BOLTZMANN-AVERAGED EMISSION LIFETIME OF A MULTILEVEL EMITTER

1. Premises and conventions

I consider an emitter with a finite number of excited states, labelled s, with energies E_s. After a short excitation pulse, N_s(t) is the mean population of state s. The temperature T is positive, and β = 1/(k_B T). I use four premises.

(a) The populations obey linear rate equations,

dN_s/dt = −k_s N_s + Σ_{r≠s} (w_sr N_r − w_rs N_s).   (1)

Here k_s ≥ 0 is the total decay rate of state s to the ground state, radiative plus nonradiative, and w_sr is the transfer rate from state r to state s. At least one k_s is positive, and no population returns from the ground state.

(b) The exchange within the excited manifold obeys detailed balance. With

p_s = exp(−βE_s)/Z,   Z = Σ_s exp(−βE_s),   (2)

this means w_sr p_r = w_rs p_s.

(c) Any two excited states are linked by a chain of nonzero transfer rates.

(d) Exchange is faster than decay. I give this a precise meaning in section 3, through a rate γ that belongs to the exchange alone.

The quantity I want is the lifetime τ of the emission after the exchange has settled. My target is 1/τ = Σ_s p_s k_s.

2. A symmetric form of the rate equations

I substitute N_s = √p_s x_s into equation (1) and divide by √p_s. In vector form,

dx/dt = −H x,   H = K + W.   (3)

K is diagonal with entries k_s. The exchange matrix W has the entries

W_ss = Σ_{r≠s} w_rs,   W_sr = −w_sr √(p_r/p_s) for r ≠ s.

Detailed balance makes W symmetric: w_sr √(p_r/p_s) = w_sr p_r/√(p_s p_r), and the numerator is unchanged when s and r are swapped.

For any real vector v, I collect the terms of vᵀWv in pairs:

vᵀWv = ½ Σ_{s≠r} w_sr p_r (v_s/√p_s − v_r/√p_r)².   (4)

To check this, I expand the square. Since w_sr p_r/p_s = w_rs, the two squared terms together give Σ_s W_ss v_s². The cross term gives the off-diagonal part of vᵀWv.

Every term in (4) is nonnegative, so W has no negative eigenvalue. The sum vanishes only if v_s/√p_s is equal for every pair of linked states. By premise (c) it is then the same for all states. The eigenvalue zero therefore belongs to one direction, that of the vector u with components u_s = √p_s. This vector has unit length because Σ_s p_s = 1.

I call the smallest positive eigenvalue of W γ. It is the slowest rate at which exchange alone restores the Boltzmann distribution.

3. The slowest decay rate

Let λ₀ ≤ λ₁ ≤ … be the eigenvalues of H. I write k̄ = Σ_s p_s k_s for the Boltzmann-averaged rate and k_max for the largest k_s. Premise (d) now reads γ > k_max, with the fast-exchange limit k_max/γ → 0.

Upper bound. The smallest eigenvalue of a symmetric matrix does not exceed its expectation value in any unit vector. I choose u. Since Wu = 0,

λ₀ ≤ uᵀHu = uᵀKu = Σ_s p_s k_s = k̄.

Lower bound on λ₁. By the Courant–Fischer theorem, λ₁ is at least the minimum of vᵀHv over unit vectors v perpendicular to u. For these vectors vᵀWv ≥ γ and vᵀKv ≥ 0, so λ₁ ≥ γ.

Lower bound on λ₀. No eigenvalue of H lies strictly between λ₀ and λ₁. The matrix (H − λ₀)(H − λ₁) therefore has no negative eigenvalue. I take its expectation value in u. Because Hu = Ku, the mean of H² is uᵀK²u = Σ_s p_s k_s². With the variance σ² = Σ_s p_s k_s² − k̄², the result is

σ² + (k̄ − λ₀)(k̄ − λ₁) ≥ 0.

Since λ₁ ≥ γ > k_max ≥ k̄, I can divide by λ₁ − k̄:

k̄ − λ₀ ≤ σ²/(λ₁ − k̄) ≤ σ²/(γ − k̄).

The rates are nonnegative, so Σ_s p_s k_s² ≤ k_max k̄, and hence σ² ≤ k̄(k_max − k̄). This gives

(k̄ − λ₀)/k̄ ≤ (k_max − k̄)/(γ − k̄) ≤ k_max/γ.

The last step holds because subtracting the same nonnegative number from the numerator and denominator of a fraction below one does not increase it, provided the denominator stays positive. Together, the bounds are

1 − k_max/γ ≤ λ₀/k̄ ≤ 1.   (5)

In the fast-exchange limit, λ₀ tends to k̄.

4. Why the emission shows this rate

Let f_m be the orthonormal eigenvectors of H. Equation (3) has the solution

x(t) = Σ_m f_m (f_mᵀx(0)) exp(−λ_m t).

The photon emission rate is I(t) = Σ_s r_s N_s(t), where r_s ≤ k_s is the radiative part of k_s and at least one r_s is positive. It is a sum of exponentials with the same exponents λ_m.

The off-diagonal entries of −H are nonnegative and link all states. By the Perron–Frobenius theorem, f₀ can be chosen with all components positive. The initial populations are nonnegative and not all zero, so f₀ᵀx(0) > 0. The term exp(−λ₀t) thus enters I(t) with a positive coefficient.

Relative to this term, every other one falls at least as fast as exp[−(λ₁ − λ₀)t]. Since λ₁ − λ₀ ≥ γ − k̄ > 0, the late emission is a single exponential with τ = 1/λ₀. The radiative parts r_s set its amplitude, while the total rates k_s set its lifetime.

I can also see how the population is distributed during this decay. I split f₀ = a u + g with g perpendicular to u. Then

λ₀ = f₀ᵀHf₀ ≥ f₀ᵀWf₀ = gᵀWg ≥ γ|g|²,

so |g|² ≤ k̄/γ. As this ratio goes to zero, the populations √p_s f₀_s become proportional to p_s, which is the Boltzmann distribution.

5. Levels with degeneracy

Now I group the states into levels i with energy E_i and degeneracy g_i. Let k_i be the mean decay rate of the g_i states in level i. The Boltzmann factor is common to these states, so their rates add up to g_i k_i. In the fast-exchange limit,

1/τ(T) = Σ_i g_i k_i exp(−βE_i) / Σ_i g_i exp(−βE_i).   (6)

This is the Boltzmann-averaged lifetime formula. It averages rates, and the lifetime is the reciprocal of that average.

6. Temperature dependence and limits

From here on I take the k_i as independent of temperature. I write P_i = g_i exp(−βE_i)/Z for the population fraction of level i. Differentiating (6) by the quotient rule gives

dk̄/dβ = −[Σ_i P_i k_i E_i − (Σ_i P_i k_i)(Σ_j P_j E_j)]
= −½ Σ_{i,j} P_i P_j (k_i − k_j)(E_i − E_j).   (7)

The second line follows by expanding the product and using Σ_i P_i = 1. If the higher level of every pair has the larger rate, each term with i ≠ j is positive. Then k̄ rises with T, and the lifetime falls.

Low temperature. I measure energies from the lowest level, called I, so E_I = 0. All other Boltzmann factors vanish as T → 0, and (6) gives 1/τ → k_I. This is the rate of the lowest-energy level, whether or not it is the smallest rate. Using (6) here assumes that exchange stays faster than decay during cooling.

Triplet plateau. Take three nondegenerate sublevels I, II and III. When k_B T is large compared with their splittings, all three Boltzmann factors tend to one, and

1/τ → (k_I + k_II + k_III)/3.   (8)

I define the triplet lifetime τ_T by 1/τ_T = (k_I + k_II + k_III)/3.

Triplet plus singlet. I add one singlet state with lifetime τ_S at an energy ΔE above the triplet, and I set the triplet splittings to zero. With B = exp(−ΔE/k_B T), the sum of weighted rates is 3/τ_T + B/τ_S, and the sum of weights is 3 + B. Hence

τ(T) = [3 + B]/[3/τ_T + B/τ_S].   (9)

Two conditions together ensure the plateau τ = τ_T in this model. B is small compared with 3, so that the singlet holds little population. B/τ_S is also small compared with 3/τ_T, so that the singlet carries little of the decay. For τ_S < τ_T the second condition is the stricter one.

The two decay channels contribute equally when B = 3τ_S/τ_T. For τ_T > 3τ_S this happens at the temperature

T_× = ΔE/[k_B ln(τ_T/(3τ_S))].

Inserting this B into (9) gives τ(T_×) = (τ_T + τ_S)/2.

As T → 0, equation (9) tends to τ_T and not to 1/k_I. The reason is the order of the limits: the splittings were set to zero before the temperature was lowered.

7. The three-level fit as a linear problem

Suppose the three sublevel energies are known and the lifetime is read at three temperatures T_m. I multiply (6) by its denominator:

Z(T_m)/τ(T_m) = Σ_i M_mi k_i,   M_mi = exp(−E_i/k_B T_m).   (10)

The unknown rates enter linearly, so three readings give three linear equations.

The solution is unique if the three energies differ and the three temperatures differ. To see this, suppose M were singular. Then some nontrivial combination Σ_i a_i exp(−βE_i) would vanish at three values of β. A nontrivial combination of n exponentials with different exponents has at most n − 1 real zeros. This follows by induction: divide by one of the exponentials to make its term constant, differentiate, and apply Rolle's theorem. For n = 3 there are at most two zeros, so M is invertible.

8. Numerical illustration: a luminescent defect in a gate oxide

I apply the fit to a model defect in a gate oxide whose emitting triplet is split into three nondegenerate sublevels. Their assumed energies are E_I = 0, E_II = 1 meV and E_III = 8 meV. The singlet is left out of the model. The lifetime readings are set as data for this exercise:

T = 4 K:   τ = 173 µs
T = 20 K:   τ = 61 µs
T = 80 K:   τ = 6.5 µs

The Boltzmann factors for sublevels II and III are 0.0550 and 8.33 × 10⁻¹¹ at the first temperature, 0.560 and 0.00964 at the second, and 0.865 and 0.313 at the third. Sublevel I has the factor 1 throughout. The left-hand sides of (10) are therefore 6100 s⁻¹, 2.57 × 10⁴ s⁻¹ and 3.35 × 10⁵ s⁻¹.

Solving the three equations gives

k_I = 5010 s⁻¹,   1/k_I = 200 µs
k_II = 1.98 × 10⁴ s⁻¹,   1/k_II = 50.5 µs
k_III = 9.99 × 10⁵ s⁻¹,   1/k_III = 1.00 µs

The rates increase with energy, so by (7) the model lifetime falls steadily as the temperature rises.

Next I check the premise of fast exchange. I assume that γ is 10⁹ s⁻¹ at each temperature used. With the fitted rates, k_max/γ = 0.10 %. By (5), the slowest decay rate lies below the Boltzmann average by no more than this fraction.

The fitted rates also predict the lifetime at a temperature that was not used in the fit. At 40 K, equation (6) gives

τ = 15.7 µs.

The low-temperature limit of the model is 1/k_I = 200 µs. Its high-temperature plateau, from (8), is 3/(k_I + k_II + k_III) = 2.93 µs. The reading at 80 K is still more than twice the plateau value. There k_B T = 6.89 meV, which is below E_III, so the condition for the plateau is not yet met.

How does the lifetime pass from its low-temperature limit to the plateau? The plot shows equation (6) with the fitted rates, the sublevel energies fixed at 0, 1 and 8 meV and fast exchange assumed throughout, together with the three readings and the two limits. The curve falls steadily through the readings and comes close to the plateau only well above 80 K.

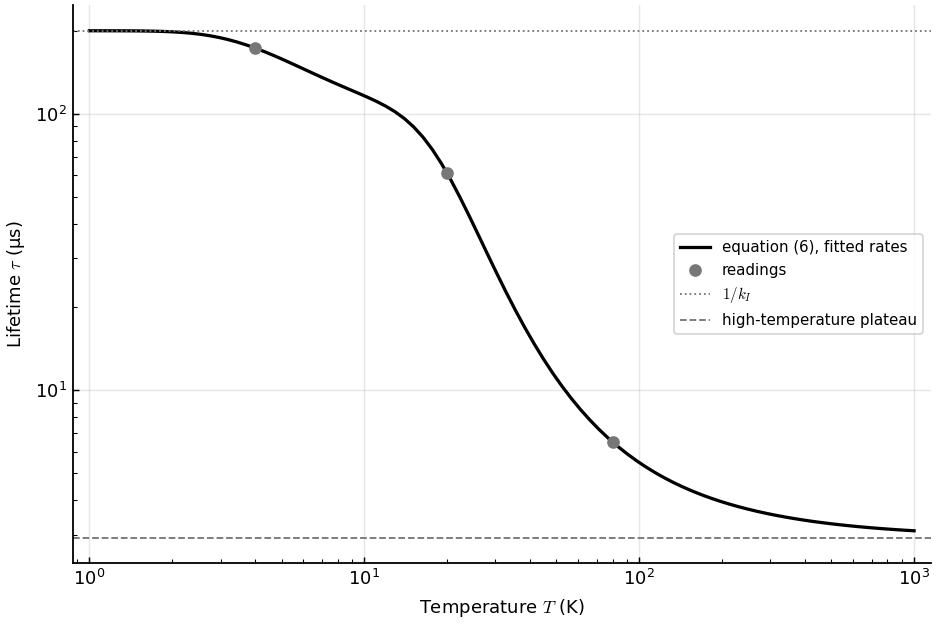

